# Microwave photons to light through a vibrating beam

**Student:** A gallium phosphide optomechanical crystal with a superconducting electrode is supposed to turn microwave photons into optical ones. I would turn both pumps up as far as they go. You say that can lower the efficiency. Convince me, and start from the Hamiltonian.

**Lecturer:** Here is the model. One mechanical mode of the crystal, with annihilation operator $\hat b$ and angular frequency $\omega_m$, shifts the frequency of an optical mode $\hat a$. The same motion changes the capacitance between crystal and electrode, and so shifts the frequency of a microwave mode $\hat c$. To first order in the displacement,
$$\frac{\hat H}{\hbar}=\omega_o\hat a^\dagger\hat a+\omega_e\hat c^\dagger\hat c+\omega_m\hat b^\dagger\hat b-\left(g_o\hat a^\dagger\hat a+g_e\hat c^\dagger\hat c\right)(\hat b+\hat b^\dagger),$$
plus one coherent pump on each cavity. The subscripts $o$ and $e$ stand for optical and electrical, and $g_o$, $g_e$ are the frequency shifts per unit of $\hat b+\hat b^\dagger$. This Hamiltonian is the first premise.

**Student:** That coupling contains $\hat a^\dagger\hat a$. It moves a cavity frequency but never swaps a photon for a phonon. Where does conversion come from?

**Lecturer:** From the pumps. Go to a frame rotating at each pump's frequency and split each operator into its steady pumped mean and a remainder:
$$\hat a\to\alpha_o+\hat a,\qquad \hat c\to\alpha_e+\hat c,\qquad \hat b\to\beta+\hat b .$$
Choose the phase reference of each frame so that $\alpha_o$ and $\alpha_e$ are real and positive. Then $n_o=\alpha_o^2$ and $n_e=\alpha_e^2$ are the pump photon numbers in the cavities. The optical coupling becomes
$$-g_o\left[\alpha_o^2+\alpha_o(\hat a+\hat a^\dagger)+\hat a^\dagger\hat a\right]\left[2\,\mathrm{Re}\,\beta+\hat b+\hat b^\dagger\right].$$
Sort the products:

- Terms linear in the remainders cancel against the pump, detuning, damping and mechanical restoring terms, because the means solve the steady-state equations.
- The term $-2g_o\,\mathrm{Re}\,\beta\;\hat a^\dagger\hat a$ is a static frequency shift. I absorb it into $\omega_o$ from now on, and likewise for $\omega_e$.
- The term $-g_o\alpha_o(\hat a+\hat a^\dagger)(\hat b+\hat b^\dagger)$ couples light and motion linearly.
- The term $-g_o\hat a^\dagger\hat a(\hat b+\hat b^\dagger)$ is cubic in the remainders. The second premise is that signal and fluctuations are weak enough to drop it.

The microwave coupling is sorted in the same way. Define the pump-enhanced rates $G_o=g_o\sqrt{n_o}$ and $G_e=g_e\sqrt{n_e}$.

**Student:** So the pump amplitude lends its size to the coupling. And the pump frequencies?

**Lecturer:** Third premise: each pump sits one mechanical frequency below its shifted cavity, at $\omega_o-\omega_m$ and $\omega_e-\omega_m$. These are the red sidebands, and the second one requires $\omega_e>\omega_m$. In the pump frames each cavity then oscillates at $\omega_m$, so
$$\frac{\hat H}{\hbar}=\omega_m(\hat a^\dagger\hat a+\hat c^\dagger\hat c+\hat b^\dagger\hat b)-\left[G_o(\hat a+\hat a^\dagger)+G_e(\hat c+\hat c^\dagger)\right](\hat b+\hat b^\dagger).$$
All three modes now have the same frequency. Rotate all three at $\omega_m$. The optical product turns into
$$\hat a^\dagger\hat b+\hat b^\dagger\hat a+\hat a\hat b\,e^{-2i\omega_mt}+\hat a^\dagger\hat b^\dagger e^{2i\omega_mt}.$$
Averaged over half a mechanical period, the last two terms vanish.

**Student:** They vanish if $\hat a$ and $\hat b$ stand still during that half period. Do they?

**Lecturer:** That is the fourth premise, resolved sidebands and weak coupling: the decay rates of all modes, $G_o$ and $G_e$ are all much smaller than $\omega_m$. The operators then change slowly on the scale of $1/\omega_m$, and we keep
$$\frac{\hat H_{\rm int}}{\hbar}=-G_o(\hat a^\dagger\hat b+\hat b^\dagger\hat a)-G_e(\hat c^\dagger\hat b+\hat b^\dagger\hat c).$$
Each term removes one quantum and creates another. That is your swap. For the numerical case I will put the dropped terms back and compare.

**Student:** I already object on energy grounds. An optical photon carries more energy than a microwave photon. You cannot convert one into the other, one for one.

**Lecturer:** Count the pump photons. In the first swap a signal photon $\hbar\omega_e$ becomes a phonon $\hbar\omega_m$ and a microwave pump photon $\hbar(\omega_e-\omega_m)$. In the second, that phonon and an optical pump photon $\hbar(\omega_o-\omega_m)$ become a photon $\hbar\omega_o$. Add the two:
$$\omega_e+(\omega_o-\omega_m)=(\omega_e-\omega_m)+\omega_o .$$
The optical pump supplies the difference. Therefore I define efficiency as a ratio of photon fluxes, not of powers.

## Losses and ports

**Student:** Now put in the losses. Which convention for $\kappa$?

**Lecturer:** $\kappa_o$, $\kappa_e$ and $\gamma$ are total energy decay rates, in angular units, so amplitudes decay at half those rates. Each cavity has one useful port, with rates $\kappa_{o,x}$ and $\kappa_{e,x}$. The extraction ratios are
$$\eta_o=\frac{\kappa_{o,x}}{\kappa_o},\qquad \eta_e=\frac{\kappa_{e,x}}{\kappa_e}.$$
The fifth premise is that the baths have no memory and that their noise has zero mean. A coherent signal of amplitude $s$ enters the microwave port at frequency $\omega_e$, normalised so that $|s|^2$ is a photon flux. In our rotating frame $s$ is constant. No signal enters the optical port.

The Heisenberg equation needs one commutator, $[\hat a^\dagger\hat b+\hat b^\dagger\hat a,\hat a]=-\hat b$, which follows from $[\hat a^\dagger,\hat a]=-1$. Hence
$$\frac{i}{\hbar}[\hat H_{\rm int},\hat a]=iG_o\hat b .$$
The other two modes follow in the same way. Write $a$, $b$, $c$ for the mean amplitudes:
$$\dot a=-\frac{\kappa_o}{2}a+iG_ob,$$
$$\dot c=-\frac{\kappa_e}{2}c+iG_eb+\sqrt{\kappa_{e,x}}\,s,$$
$$\dot b=-\frac{\gamma}{2}b+iG_oa+iG_ec .$$
The outgoing amplitudes are
$$a_{\rm out}=-\sqrt{\kappa_{o,x}}\,a,\qquad s_{\rm out}=s-\sqrt{\kappa_{e,x}}\,c .$$

**Student:** You averaged the noise away. Is that not cheating for a quantum device?

**Lecturer:** It would be if I claimed a noise figure. The equations are linear, so noise adds to the output without changing the coefficient that multiplies the signal. The efficiency is the squared modulus of that coefficient.

**Student:** And the steady state: does the system settle at all?

**Lecturer:** Set $s=0$ and differentiate the total number of quanta in the mean amplitudes. The coupling terms cancel in pairs, because $a^*(iG_ob)+b^*(iG_oa)$ is purely imaginary. What remains is
$$\frac{d}{dt}\left(|a|^2+|b|^2+|c|^2\right)=-\kappa_o|a|^2-\gamma|b|^2-\kappa_e|c|^2 .$$
The right side is at most $-\min(\kappa_o,\kappa_e,\gamma)$ times the bracket on the left. Every transient therefore decays exponentially, and the driven system settles.

## Solving for the efficiency

**Student:** Then set the derivatives to zero and eliminate.

**Lecturer:** The two cavity equations give
$$a=\frac{2iG_o}{\kappa_o}\,b,\qquad c=\frac{2}{\kappa_e}\left(iG_eb+\sqrt{\kappa_{e,x}}\,s\right).$$
Insert both into the mechanical equation:
$$\left(\frac{\gamma}{2}+\frac{2G_o^2}{\kappa_o}+\frac{2G_e^2}{\kappa_e}\right)b=\frac{2iG_e\sqrt{\kappa_{e,x}}}{\kappa_e}\,s .$$
Each cavity has added damping to the beam. Measure it in units of the beam's own damping by defining the cooperativities
$$C_o=\frac{4G_o^2}{\kappa_o\gamma},\qquad C_e=\frac{4G_e^2}{\kappa_e\gamma},\qquad D=1+C_e+C_o .$$
The bracket is then $\gamma D/2$, and
$$b=\frac{4iG_e\sqrt{\kappa_{e,x}}}{\kappa_e\gamma D}\,s .$$
Now follow $b$ to the optical port:
$$a_{\rm out}=-\sqrt{\kappa_{o,x}}\,\frac{2iG_o}{\kappa_o}\,b=\frac{8G_oG_e\sqrt{\kappa_{o,x}\kappa_{e,x}}}{\kappa_o\kappa_e\gamma D}\,s .$$
From the definitions, $G_oG_e=\tfrac{\gamma}{4}\sqrt{C_oC_e\kappa_o\kappa_e}$. Substitute it:
$$\frac{a_{\rm out}}{s}=\frac{2\sqrt{\eta_e\eta_o\,C_eC_o}}{1+C_e+C_o}.$$
The resonant photon conversion efficiency is the square,
$$\boxed{\eta=\eta_e\eta_o\,\frac{4C_eC_o}{(1+C_e+C_o)^2}}$$

**Student:** Now I see the trouble. $C_o$ is upstairs once and downstairs squared.

**Lecturer:** And $C_o$ is proportional to $n_o$. At fixed $C_e$ the efficiency tends to zero as $n_o$ grows without limit.

## The best laser setting

**Student:** Then there is an optimum. Do I differentiate?

**Lecturer:** A square does it faster, and it proves that the maximum is global. Call $\eta_{\rm int}=4C_eC_o/D^2$ the internal efficiency. Subtract it from a candidate for the maximum:
$$\frac{C_e}{1+C_e}-\eta_{\rm int}=\frac{C_e\left[(1+C_e+C_o)^2-4(1+C_e)C_o\right]}{(1+C_e)D^2}=\frac{C_e(1+C_e-C_o)^2}{(1+C_e)D^2}\ge0 .$$
The last step uses $(p+q)^2-4pq=(p-q)^2$ with $p=1+C_e$ and $q=C_o$. For $C_e>0$, equality holds when $C_o=1+C_e$ and at no other value. So at fixed $C_e$
$$\eta_{\rm int}^{\max}=\frac{C_e}{1+C_e}\qquad\text{at}\qquad C_o=1+C_e .$$

**Student:** I expected $C_o=C_e$, equal coupling on both sides.

**Lecturer:** Look at the beam as a source feeding a load. The right side of the equation for $b$ is a drive that does not depend on $C_o$. The beam's damping without the optical cavity is $\gamma(1+C_e)$: its own loss plus leakage back into the microwave cavity. The optical cavity adds $\gamma C_o$. The flux delivered to it is
$$\kappa_o|a|^2=\gamma C_o|b|^2\propto\frac{C_o}{(1+C_e+C_o)^2}.$$
It peaks when the load damping equals the source damping, and the source damping includes the 1. If the laser is stronger than that, the light damps the beam so much that $|b|^2$ falls faster than $C_o$ rises.

**Student:** If that is matching, the microwave reflection should vanish at the optimum.

**Lecturer:** Let us compute it. Put $b$ into the expression for $c$:
$$c=\frac{2\sqrt{\kappa_{e,x}}}{\kappa_e}\left(1-\frac{C_e}{D}\right)s=\frac{2\sqrt{\kappa_{e,x}}}{\kappa_e}\,\frac{1+C_o}{D}\,s .$$
The reflection amplitude is therefore
$$r=\frac{s_{\rm out}}{s}=1-2\eta_e\,\frac{1+C_o}{1+C_e+C_o}.$$
Take a microwave cavity whose sole loss is its port, $\eta_e=1$. Then
$$r=\frac{C_e-1-C_o}{1+C_e+C_o},$$
and at $C_o=1+C_e$ this equals $-1/(1+C_e)$, which is not zero.

**Student:** So your matching argument fails.

**Lecturer:** It concerns the other port. The equations keep their form when $o$ and $e$ are exchanged. A signal sent into an optical cavity with $\eta_o=1$ is therefore reflected with amplitude $(C_o-1-C_e)/D$, and that one vanishes at our optimum. With $C_e$ fixed, you adjust the output side, and the output side is what gets matched. Zero microwave reflection at $\eta_e=1$ would need $C_e=1+C_o$, which is the optimum for fixed $C_o$.

**Student:** Where do the photons go that never become light?

**Lecturer:** Each fate has a flux. Divide by $|s|^2$ and use the amplitudes we have:

- optical output: $\eta=4\eta_e\eta_oC_eC_o/D^2$
- internal optical loss: $(1-\eta_o)\kappa_o|a|^2/|s|^2=4\eta_e(1-\eta_o)C_eC_o/D^2$
- mechanical loss: $\gamma|b|^2/|s|^2=4\eta_eC_e/D^2$
- internal microwave loss: $(1-\eta_e)\kappa_e|c|^2/|s|^2=4\eta_e(1-\eta_e)(1+C_o)^2/D^2$
- microwave reflection: $r^2=\left[1-2\eta_e(1+C_o)/D\right]^2$

To add them, expand the reflection and combine it with the internal microwave loss:
$$r^2+\frac{4\eta_e(1-\eta_e)(1+C_o)^2}{D^2}=1-\frac{4\eta_e(1+C_o)}{D}+\frac{4\eta_e(1+C_o)^2}{D^2}=1-\frac{4\eta_eC_e(1+C_o)}{D^2}.$$
The last equality uses $D-(1+C_o)=C_e$. The first three entries add up to $4\eta_eC_e(1+C_o)/D^2$. The total is 1, so every signal photon is accounted for.

**Student:** Can the internal efficiency reach 1?

**Lecturer:** Not at finite $C_e$, because $C_e/(1+C_e)<1$. It approaches 1 as $C_e\to\infty$ if you keep $C_o=1+C_e$. Both pumps must rise together. Even then $\eta$ stays below $\eta_e\eta_o$.

## Numbers for a model transducer

**Student:** Give me a device, and let me run the laser too hard.

**Lecturer:** Take a model of a gallium phosphide optomechanical crystal with a superconducting electrode. Every parameter below is assumed, so the results belong to the model and not to a measured device. Rates are quoted divided by $2\pi$; the factors cancel in $C_o$ and $C_e$.

| Assumed parameter | Value |
|---|---|
| $\omega_m/2\pi$ | 3 GHz |
| $\omega_e/2\pi$ | 10 GHz |
| $\gamma/2\pi$ | 20 kHz |
| $\kappa_o/2\pi$ | 500 MHz |
| $\kappa_e/2\pi$ | 1 MHz |
| $g_o/2\pi$ | 500 kHz |
| $g_e/2\pi$ | 50 Hz |
| $\eta_o$ | 0.5 |
| $\eta_e$ | 0.8 |
| $n_e$ | 4 × 10⁶ |
| $n_o$, your setting | 100 |

The microwave pump sits at $(\omega_e-\omega_m)/2\pi$ = 7 GHz. The enhanced rates at your setting are $G_e/2\pi$ = 100 kHz and $G_o/2\pi$ = 5 MHz. The cooperativities follow:
$$C_e=\frac{4g_e^2n_e}{\kappa_e\gamma},\qquad C_o=\frac{4g_o^2n_o}{\kappa_o\gamma}.$$
They are $C_e$ = 2 and $C_o$ = 10.

**Student:** My $C_o$ is above $1+C_e$ = 3. I should turn the laser down.

**Lecturer:** To the photon number
$$n_o=\frac{(1+C_e)\,\kappa_o\gamma}{4g_o^2},$$
which is 30.  Here is the fate of the signal photons at both settings, as fractions of the incoming flux:

| Quantity | Your setting | Optimum |
|---|---|---|
| $n_o$ | 100 | 30 |
| $C_o$ | 10 | 3 |
| $\eta_{\rm int}$ | 0.473 | 0.667 |
| optical output $\eta$ | 0.189 | 0.267 |
| internal optical loss | 0.189 | 0.267 |
| mechanical loss | 0.0379 | 0.178 |
| internal microwave loss | 0.458 | 0.284 |
| microwave reflection | 0.125 | 0.00444 |

**Student:** Less laser, more converted photons. But you promised to put the dropped terms back.

**Lecturer:** In the pump frames the signal oscillates as $e^{-i\omega_mt}$. With the dropped terms restored, it also drives components of $\hat a^\dagger$, $\hat c^\dagger$ and $\hat b^\dagger$ at that same frequency. Call them $\tilde a$, $\tilde c$, $\tilde b$. The driven response obeys six equations:
$$\frac{\kappa_o}{2}a=iG_o(b+\tilde b),\qquad \left(\frac{\kappa_o}{2}-2i\omega_m\right)\tilde a=-iG_o(b+\tilde b),$$
$$\frac{\kappa_e}{2}c=iG_e(b+\tilde b)+\sqrt{\kappa_{e,x}}\,s,\qquad \left(\frac{\kappa_e}{2}-2i\omega_m\right)\tilde c=-iG_e(b+\tilde b),$$
$$\frac{\gamma}{2}b=iG_o(a+\tilde a)+iG_e(c+\tilde c),\qquad \left(\frac{\gamma}{2}-2i\omega_m\right)\tilde b=-iG_o(a+\tilde a)-iG_e(c+\tilde c).$$
Solved numerically at the optimum setting, they give $\eta$ = 0.2670, against 0.2667 from the boxed formula. The relative difference is 0.13 percent.

How does the best laser setting move when the microwave pump changes? The plot shows $\eta$ from the boxed formula against $n_o$ for the tabulated $n_e$, a quarter of it and 4 times as much, with all other parameters as in the table. Each curve rises to a maximum and falls again, and a stronger microwave pump makes the maximum higher and shifts it to larger $n_o$.

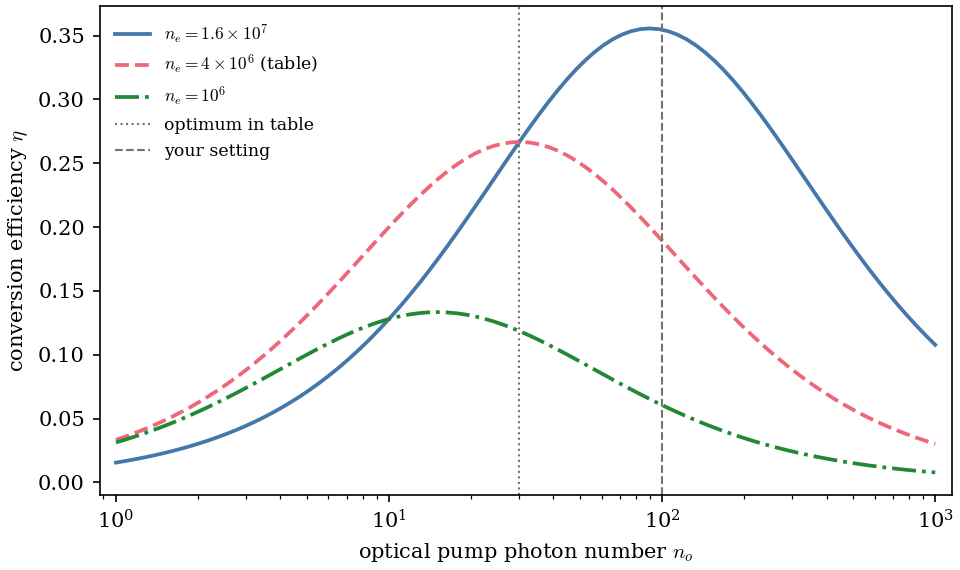

**Student:** So for this model, lowering the pump from 100 to 30 cavity photons raises the conversion efficiency from 18.9 to 26.7 percent.